# The Fermi contact interaction and the hyperfine splitting of hydrogen

The magnetic moment of a nucleus splits an $s$ level of a one-electron atom in two. The interval follows from three ingredients: the magnetic field of the nucleus, the electron density at the nucleus, and the addition of two spins. At each question marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

We use SI units. The electron has mass $m$ and charge $-e$, with $e>0$. The nucleus has mass $M$, charge $Ze$ and spin quantum number $I\ge 1/2$. The vector $\mathbf r$ points from the nucleus to the electron, and $\hat{\mathbf r}=\mathbf r/r$. The orbital angular momentum $\mathbf L$, the electron spin $\mathbf S$ and the nuclear spin $\mathbf I$ are measured in units of $\hbar$, so they are dimensionless. The Bohr and nuclear magnetons are $\mu_B=e\hbar/2m$ and $\mu_N=e\hbar/2m_p$, where $m_p$ is the proton mass.

**P1. The unperturbed atom** is a nonrelativistic electron bound to a point charge:

$$
H_0=\frac{p^2}{2m_r}-\frac{Ze^2}{4\pi\varepsilon_0 r},\qquad m_r=\frac{m}{1+m/M}.
$$

**P2. The magnetic moments** are

$$
\boldsymbol\mu_e=-g_s\mu_B\mathbf S,\qquad \boldsymbol\mu_I=g_I\mu_N\mathbf I .
$$

Here $g_s$ is positive, and $g_I$ is positive when the nuclear moment points along the nuclear spin. Both factors are inputs to the derivation.

**P3. The nuclear moment arises from currents.** We represent them by a uniformly magnetized ball of radius $b$, and we let $b\to0$ after taking matrix elements.

**P4. The coupling** is that of the electron to a static magnetic field, through the replacement $\mathbf p\to\mathbf p+e\boldsymbol{\mathcal A}$ and the spin energy $-\boldsymbol\mu_e\cdot\mathbf B$, with $\mathbf B=\nabla\times\boldsymbol{\mathcal A}$. Nuclear motion is represented by the reduced mass in $H_0$. There is no external field.

**P5. The order of the calculation** is the first in the nuclear moment. We keep the terms linear in $\boldsymbol\mu_I$ and apply first-order degenerate perturbation theory.

> **Predict.** A dipole field falls off as $r^{-3}$. What happens if you average it over an electron density that is nonzero at the origin?

The radial integral behaves near the origin as $\int r^{-3}\,r^2\,dr$, which diverges logarithmically. The point-dipole formula therefore leaves the average undefined. The finite radius in P3 makes the integrals finite, and it requires us to find the field inside the ball as well as outside.

## 2. The field of the nucleus

The field equations are linear in $\boldsymbol\mu_I$, and $\boldsymbol\mu_I$ commutes with $\mathbf r$. We may therefore treat it as a fixed vector while solving them. The magnetization is

$$
\boldsymbol{\mathcal M}=\boldsymbol\mu_I f(r),\qquad
f(r)=\begin{cases}3/(4\pi b^3), & r<b,\\ 0, & r>b,\end{cases}
$$

so that $\int f\,d^3r=1$. Its current density is $\nabla\times\boldsymbol{\mathcal M}$. In the Coulomb gauge, $\nabla\cdot\boldsymbol{\mathcal A}=0$, Ampère's law becomes

$$
\nabla^2\boldsymbol{\mathcal A}=-\mu_0\nabla\times(f\boldsymbol\mu_I).
$$

Let $\chi(r)$ be the solution of $\nabla^2\chi=-f$ that is regular at the origin and vanishes at infinity. Then

$$
\boldsymbol{\mathcal A}=\mu_0\nabla\times(\chi\boldsymbol\mu_I)=\mu_0\frac{\chi'}{r}\,\mathbf r\times\boldsymbol\mu_I \tag{1}
$$

meets both conditions: a curl has no divergence, and the Laplacian commutes with the curl. By Gauss's theorem, $4\pi r^2\chi'$ equals minus the integral of $f$ over the sphere of radius $r$. Hence

$$
\chi'=\begin{cases}-r/(4\pi b^3), & r<b,\\ -1/(4\pi r^2), & r>b.\end{cases} \tag{2}
$$

This function is continuous at $r=b$, so $\chi''$ contains no delta function on the surface.

Taking the curl of (1) with the identity $\nabla\times\nabla\times=\nabla\,\nabla\cdot-\nabla^2$ gives

$$
\mathbf B=\mu_0\left[\nabla(\boldsymbol\mu_I\cdot\nabla\chi)+f\boldsymbol\mu_I\right]. \tag{3}
$$

> **Predict.** The second term of (3) is $\mu_0 f\boldsymbol\mu_I$. Does the first term contain a piece of the same form? If so, what is the total coefficient?

It does, through the trace of the second derivatives. For a function of $r$, the chain rule gives

$$
\partial_i\partial_j\chi=\chi''\hat r_i\hat r_j+\frac{\chi'}{r}\left(\delta_{ij}-\hat r_i\hat r_j\right).
$$

Using $\nabla^2\chi=\chi''+2\chi'/r$, we separate this into a traceless part and a multiple of $\delta_{ij}$:

$$
\partial_i\partial_j\chi=\left(\chi''-\frac{\chi'}{r}\right)\left(\hat r_i\hat r_j-\frac{\delta_{ij}}{3}\right)+\frac{\delta_{ij}}{3}\nabla^2\chi .
$$

Since $\nabla^2\chi=-f$, the last term contributes $-\tfrac13\mu_0 f\boldsymbol\mu_I$ to (3). The total coefficient is $1-\tfrac13=\tfrac23$. By (2), the factor $\chi''-\chi'/r$ is zero inside the ball and $3/(4\pi r^3)$ outside. With $\Theta$ the unit step function,

$$
\mathbf B=\frac{2\mu_0}{3}f(r)\,\boldsymbol\mu_I+\frac{\mu_0}{4\pi}\,\frac{3\hat{\mathbf r}(\hat{\mathbf r}\cdot\boldsymbol\mu_I)-\boldsymbol\mu_I}{r^3}\,\Theta(r-b). \tag{4}
$$

The field is that of a dipole outside the ball. Inside it is uniform and equal to $\mu_0\boldsymbol\mu_I/(2\pi b^3)$.

> **Predict.** Can you confirm the sign and size of the interior field from $\nabla\cdot\mathbf B=0$?

Take a moment of size $\mu$ along $z$, and close the equatorial plane with a large hemisphere. The flux through the hemisphere tends to zero as its radius grows, so the total flux through the plane must vanish. The part of the plane outside the ball carries

$$
-\frac{\mu_0\mu}{4\pi}\int_b^\infty\frac{2\pi r\,dr}{r^3}=-\frac{\mu_0\mu}{2b}.
$$

The part inside carries $\pi b^2\cdot\mu_0\mu/(2\pi b^3)=+\mu_0\mu/(2b)$. The two cancel, as required.

## 3. The interaction in an s state

By P4 and P5, the perturbation is the part of $(\mathbf p+e\boldsymbol{\mathcal A})^2/2m-\boldsymbol\mu_e\cdot\mathbf B$ that is linear in the field. In the Coulomb gauge $\mathbf p\cdot\boldsymbol{\mathcal A}=\boldsymbol{\mathcal A}\cdot\mathbf p$, so

$$
H'=\frac{e}{m}\,\boldsymbol{\mathcal A}\cdot\mathbf p+g_s\mu_B\,\mathbf S\cdot\mathbf B .
$$

Insert (1) and (4), and use $(\mathbf r\times\boldsymbol\mu_I)\cdot\mathbf p=-\hbar\,\boldsymbol\mu_I\cdot\mathbf L$. The perturbation becomes the sum of an orbital, a dipolar and a contact term:

$$
H_{\rm orb}=-2\mu_0\mu_B\frac{\chi'}{r}\,\boldsymbol\mu_I\cdot\mathbf L,
$$

$$
H_{\rm dip}=\frac{\mu_0 g_s\mu_B}{4\pi}\,\frac{3(\mathbf S\cdot\hat{\mathbf r})(\boldsymbol\mu_I\cdot\hat{\mathbf r})-\mathbf S\cdot\boldsymbol\mu_I}{r^3}\,\Theta(r-b),
$$

$$
H_{\rm c}=\frac{2\mu_0}{3}\,g_s\mu_B\,f(r)\,\mathbf S\cdot\boldsymbol\mu_I .
$$

The $ns$ level consists of $2(2I+1)$ spin states that share one spherically symmetric orbital $\psi(r)$. Averaging $H'$ over this orbital leaves an operator on the spins.

> **Predict.** Which of the three terms survives the average?

The orbital term drops out because $\mathbf L\psi=0$.

For the dipolar term we need the average of $\hat r_i\hat r_j$ over directions. This average is an isotropic tensor of trace 1, so

$$
\overline{\hat r_i\hat r_j}=\tfrac13\delta_{ij}. \tag{5}
$$

The numerator of $H_{\rm dip}$ then averages to $\mathbf S\cdot\boldsymbol\mu_I-\mathbf S\cdot\boldsymbol\mu_I=0$. The radial integral is finite for each $b>0$. The product is therefore zero for each $b$, and zero in the limit.

The contact term contains $\int f|\psi|^2d^3r$, which is the mean electron density in the ball. Because $\psi$ is continuous, this mean tends to $|\psi(0)|^2$ as $b\to0$. In other words, $f$ acts as $\delta^3(\mathbf r)$, and $H_{\rm c}$ becomes the **Fermi contact interaction**

$$
H_{\rm c}=\frac{2\mu_0}{3}\,g_s\mu_B\,g_I\mu_N\,\delta^3(\mathbf r)\,\mathbf I\cdot\mathbf S .
$$

Its average over the orbital is the hyperfine Hamiltonian of the $s$ level:

$$
\boxed{H_{\rm hf}=A\,\mathbf I\cdot\mathbf S,\qquad A=\frac{2\mu_0}{3}\,g_s\mu_B\,g_I\mu_N\,|\psi(0)|^2 .} \tag{6}
$$

The constant $A$ is an energy and has the sign of $g_I$. It stays finite as the ball shrinks because the interior field grows as $b^{-3}$ while the probability of finding the electron inside falls as $b^3$.

## 4. The same energy seen from the nucleus

The mutual energy can also be written as $-\boldsymbol\mu_I\cdot\mathbf B_e(0)$, where $\mathbf B_e$ is the field produced by the electron. We can choose $\psi$ real, so it carries no orbital current. The spin gives a magnetization $\boldsymbol\mu_e P(r)$, with $P=|\psi|^2$, and hence a current density

$$
\mathbf j=\nabla\times(\boldsymbol\mu_e P)=P'(r)\,\hat{\mathbf r}\times\boldsymbol\mu_e .
$$

> **Predict.** This current is spread over the whole atom. How can its field at the center be fixed by the density at a single point?

The radial integrand turns out to be a derivative. The Biot–Savart law gives

$$
\mathbf B_e(0)=\frac{\mu_0}{4\pi}\int\frac{\hat{\mathbf r}\times\mathbf j}{r^2}\,d^3r
=\frac{\mu_0}{4\pi}\int_0^\infty P'\,dr\int\hat{\mathbf r}\times(\hat{\mathbf r}\times\boldsymbol\mu_e)\,d\Omega .
$$

The double cross product equals $\hat{\mathbf r}(\hat{\mathbf r}\cdot\boldsymbol\mu_e)-\boldsymbol\mu_e$, which averages to $-\tfrac23\boldsymbol\mu_e$ by (5). Since $P$ vanishes at infinity,

$$
\mathbf B_e(0)=-\frac{2\mu_0}{3}\,\boldsymbol\mu_e\int_0^\infty P'\,dr=\frac{2\mu_0}{3}\,\boldsymbol\mu_e\,|\psi(0)|^2 . \tag{7}
$$

With the moments of P2, the energy $-\boldsymbol\mu_I\cdot\mathbf B_e(0)$ reproduces (6), including its sign and the factor $2/3$.

## 5. The density at the nucleus

Define the Bohr radius $a_0$ and its reduced-mass counterpart $a$ by

$$
a_0=\frac{4\pi\varepsilon_0\hbar^2}{me^2},\qquad a=\frac{4\pi\varepsilon_0\hbar^2}{m_re^2}=a_0\left(1+\frac mM\right).
$$

The bound levels of $H_0$ have the Bohr energies $E_n=-\hbar^2Z^2/(2m_ra^2n^2)$, with $n=1,2,\dots$

> **Predict.** How does $|\psi(0)|^2$ depend on $Z$ and on $n$?

The length scale of $H_0$ is $a/Z$, so a density must be proportional to $Z^3/a^3$. The dependence on $n$ requires the wave function. In the variable $\rho=2Zr/(na)$, the Schrödinger equation for an $s$ state reads

$$
\frac{d^2\psi}{d\rho^2}+\frac2\rho\frac{d\psi}{d\rho}+\left(\frac n\rho-\frac14\right)\psi=0 .
$$

Substituting $\psi=\exp(-\rho/2)\,w(\rho)$ gives

$$
\rho w''+(2-\rho)w'+(n-1)w=0 .
$$

The solution regular at the origin is the associated Laguerre polynomial $L^1_{n-1}(\rho)$, of degree $n-1$. Thus

$$
\psi=C\exp(-\rho/2)\,L^1_{n-1}(\rho), \tag{8}
$$

with a constant $C$ to be found. We use the convention $L^1_k(0)=k+1$. In it, the orthogonality and recurrence relations of these polynomials are

$$
\int_0^\infty\rho\exp(-\rho)\,L^1_kL^1_j\,d\rho=(k+1)\,\delta_{kj}, \tag{9}
$$

$$
\rho L^1_k=(k+1)\left(2L^1_k-L^1_{k+1}-L^1_{k-1}\right),
$$

where $L^1_{-1}=0$. Multiply the recurrence by $\rho\exp(-\rho)L^1_k$ and integrate. The last two terms vanish by (9), and the first gives $2(k+1)^2$. For $k=n-1$,

$$
\int_0^\infty\rho^2\exp(-\rho)\left[L^1_{n-1}\right]^2d\rho=2n^2 .
$$

The normalization of (8) now reads

$$
1=4\pi C^2\left(\frac{na}{2Z}\right)^3 2n^2,\qquad\text{so}\qquad C^2=\frac{Z^3}{\pi n^5a^3}.
$$

At the origin $\psi(0)=Cn$, and therefore

$$
|\psi(0)|^2=\frac{Z^3}{\pi n^3a^3}=\frac{Z^3}{\pi n^3a_0^3}\left(1+\frac mM\right)^{-3}. \tag{10}
$$

## 6. The other states of the same shell

In $H_0$, the $ns$ level is degenerate with the states of the same $n$ and $l=1,\dots,n-1$. Degenerate perturbation theory requires us to diagonalize $H'$ in the whole shell.

> **Predict.** Does $H'$ connect the $ns$ states to the rest of the shell? If it did, diagonalizing (6) would not give the first-order energies.

The orbital term annihilates an $s$ state. The contact term is spherically symmetric in $\mathbf r$, so it conserves $l$. The angular factors $\hat r_i\hat r_j-\delta_{ij}/3$ of the dipolar term are combinations of spherical harmonics of rank 2, so they turn an $s$ state into a state with $l=2$. The shells $n=1$ and $n=2$ contain no such state.

For $n\ge3$, the Coulomb radial function with $l=2$ has the form $\rho^2\exp(-\rho/2)\,q(\rho)$, where $q$ is a polynomial of degree $n-3$. As $b\to0$, its matrix element of $r^{-3}$ with (8) is proportional to

$$
\int_0^\infty\rho\exp(-\rho)\,L^1_{n-1}(\rho)\,q(\rho)\,d\rho .
$$

The polynomial $q$ is a combination of the $L^1_k$ with $k\le n-3$, so this integral vanishes by (9). The $ns$ states thus form a separate block for each $n$, and the eigenvalues of (6) are their first-order shifts.

## 7. Coupling the two spins

> **Predict.** For $I=1/2$, the product $I_zS_z$ is $+1/4$ for parallel spins and $-1/4$ for antiparallel spins. Is the interval therefore $A/2$?

It is not, because the transverse components contribute too. In terms of raising and lowering operators,

$$
\mathbf I\cdot\mathbf S=I_zS_z+\tfrac12\left(I_+S_-+I_-S_+\right).
$$

The second part exchanges the two antiparallel states. In the basis $\uparrow\uparrow,\ \uparrow\downarrow,\ \downarrow\uparrow,\ \downarrow\downarrow$, with the nuclear spin written first,

$$
H_{\rm hf}=\frac A4\begin{pmatrix}1&0&0&0\\0&-1&2&0\\0&2&-1&0\\0&0&0&1\end{pmatrix}.
$$

The two parallel states and the symmetric combination $(\uparrow\downarrow+\downarrow\uparrow)/\sqrt2$ have energy $A/4$. They form the triplet $F=1$ of the total spin $\mathbf F=\mathbf I+\mathbf S$. The antisymmetric combination is the singlet $F=0$, with energy $-3A/4$. The interval is $A$.

For general $I$, squaring $\mathbf F$ gives $\mathbf I\cdot\mathbf S=\tfrac12(\mathbf F^2-\mathbf I^2-\mathbf S^2)$. The shifts are

$$
\Delta E_F=\frac A2\left[F(F+1)-I(I+1)-\frac34\right].
$$

The addition of angular momenta allows $F=I+\tfrac12$ and $F=I-\tfrac12$, for which

$$
\Delta E_{I+1/2}=\frac{I}{2}A,\qquad \Delta E_{I-1/2}=-\frac{I+1}{2}A .
$$

We define the hyperfine frequency $\nu$ as the difference of these shifts divided by $h$:

$$
h\nu=\left(I+\tfrac12\right)A . \tag{11}
$$

For $g_I>0$, the level with the larger $F$ lies higher. Weighted by the degeneracies $2I+2$ and $2I$, the two shifts sum to zero, so the mean energy of the level is unchanged.

## 8. The interval in closed form

Introduce the fine-structure constant $\alpha=\mu_0ce^2/(4\pi\hbar)$ and the Rydberg constant $R_\infty$, defined by $hcR_\infty=\alpha^2mc^2/2$. Then $a_0=\hbar/(\alpha mc)$.

> **Predict.** Which power of $\alpha$ multiplies $hcR_\infty$ in $A$, and how many powers of $1+m/M$ appear?

Equations (6) and (10) contain the magnetic energy of two Bohr magnetons a distance $a_0$ apart:

$$
\frac{\mu_0}{4\pi}\frac{\mu_B^2}{a_0^3}
=\frac{\alpha\hbar}{ce^2}\cdot\frac{e^2\hbar^2}{4m^2}\cdot\frac{\alpha^3m^3c^3}{\hbar^3}
=\frac{\alpha^4mc^2}{4}=\frac{\alpha^2}{2}\,hcR_\infty .
$$

The power of $\alpha$ is therefore 2. The factor $1+m/M$ enters with the power $-3$, through the density (10). The magneton $\mu_B$ keeps the mass $m$, since by P2 it describes the electron's own moment.

Insert (10) into (6), and write $2\mu_0/(3\pi)$ as $\tfrac83\cdot\mu_0/(4\pi)$. This gives

$$
A=\frac43\,g_sg_I\,\frac{\mu_N}{\mu_B}\,\alpha^2hcR_\infty\,\frac{Z^3}{n^3}\left(1+\frac mM\right)^{-3}. \tag{12}
$$

For fixed $g_I$, $I$ and $M$, the interval scales as $Z^3/n^3$.

For hydrogen we set $Z=1$, $I=1/2$ and $M=m_p$. The proton moment $\mu_p$ is defined as the largest eigenvalue of the $z$ component of $\boldsymbol\mu_I$, so for positive $g_I$ we have $g_I\mu_N=2\mu_p$. Writing also $g_s=2(g_s/2)$ turns the prefactor $4/3$ into $16/3$. By (11), the interval from $F=1$ to $F=0$ in the ground state is

$$
\boxed{\nu_{1s}=\frac{16}{3}\,\alpha^2cR_\infty\,\frac{\mu_p}{\mu_B}\,\frac{g_s}{2}\left(1+\frac{m}{m_p}\right)^{-3},\qquad \nu_{ns}=\frac{\nu_{1s}}{n^3}.} \tag{13}
$$

These results hold under P1 to P5: one nonrelativistic electron in an $s$ state, a point nucleus whose moment arises from currents, nuclear motion represented by the reduced mass, no external field, and first order in the nuclear moment.

## 9. Numerical illustration: the 2s level of hydrogen

Take a model hydrogen atom with $Z=1$, $I=1/2$, $M=m_p$ and an assumed, round nuclear factor $g_I$ = 5.6. The energies and frequencies that depend on this factor are those of the model. For the electron we use the free-particle constant $g_s$ = 2.00232.

With $n=2$ we have $\rho=r/a$ and $L^1_1=2-\rho$, so (8) becomes

$$
\psi_{2s}=\frac{1}{\sqrt{8\pi a^3}}\left(1-\frac{r}{2a}\right)\exp\left(-\frac{r}{2a}\right).
$$

This orbital has a node at $r=2a$. The probability of finding the electron beyond the node is

$$
\frac12\int_2^\infty\rho^2\left(1-\frac\rho2\right)^2\exp(-\rho)\,d\rho=7\exp(-2),
$$

which equals 0.947.

> **Predict.** What share of the electron's field at the nucleus comes from the region beyond the node?

None of it does. By the integral in (7), this region contributes in proportion to $P(\infty)-P(2a)$, and both densities are zero. The net field comes from the currents inside the node.

Stopping the integral in (7) at a radius $r$ gives the share $1-P(r)/P(0)$ of the field at the nucleus, which is plotted for the 2s orbital together with the probability of finding the electron within $r$. The share reaches 1 at the node, where the enclosed probability is only 0.053. Farther out it dips slightly and returns to 1, because the fields of the currents on the rising and falling sides of the outer density maximum cancel.

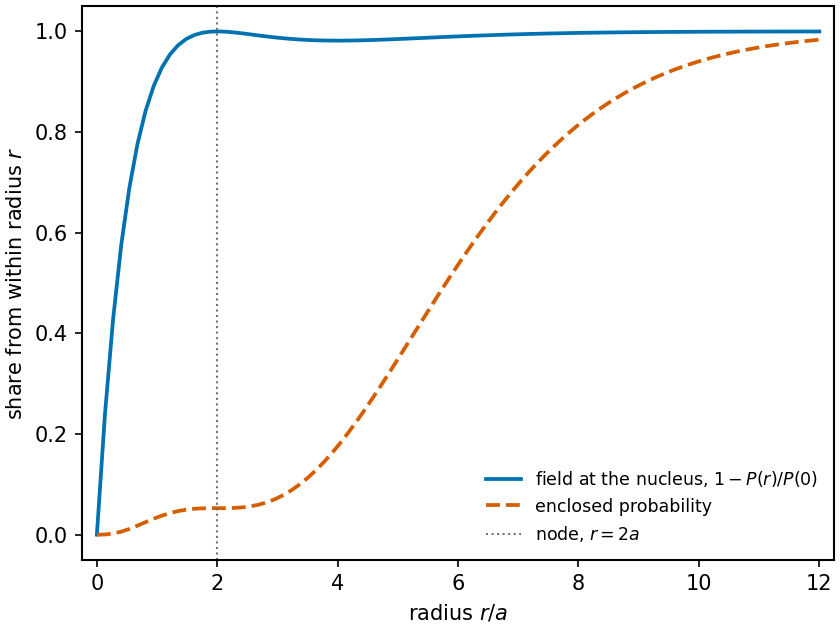

The numbers follow in four steps.

1. The length scale is $a$ = 0.052947 nm. By (10), the density at the nucleus is $1/(8\pi a^3)$ = 268.1 nm⁻³.
2. For a definite spin projection, the electron's moment along that axis has magnitude $g_s\mu_B/2$. By (7), its field at the nucleus has magnitude 2.09 T.
3. Equation (6) gives $A$ = 7.36 × 10⁻⁷ eV.
4. Divided by $h$, the shifts are 44.50 MHz upward for $F=1$ and 133.5 MHz downward for $F=0$.

The 2s interval of the model is therefore

**$\nu_{2s}=A/h$ = 178.0 MHz.**

It is proportional to the assumed factor, with $\nu_{2s}/g_I$ = 31.788 MHz.

> **Predict.** What does (13) give for the same level, and what are the frequency and wavelength of the ground-state interval?

The factors in (13) are $\alpha^2cR_\infty$ = 175.19 GHz, $\mu_p/\mu_B$ = 0.001525, $g_s/2$ = 1.00116 and $(1+m/m_p)^{-3}$ = 0.998368. Their product, multiplied by $16/3$ and divided by $n^3=8$, is 178.0 MHz, in agreement with step 4. The ground-state interval of the same model is eight times as large, $\nu_{1s}$ = 1424 MHz, and its wavelength is $c/\nu_{1s}$ = 21.1 cm.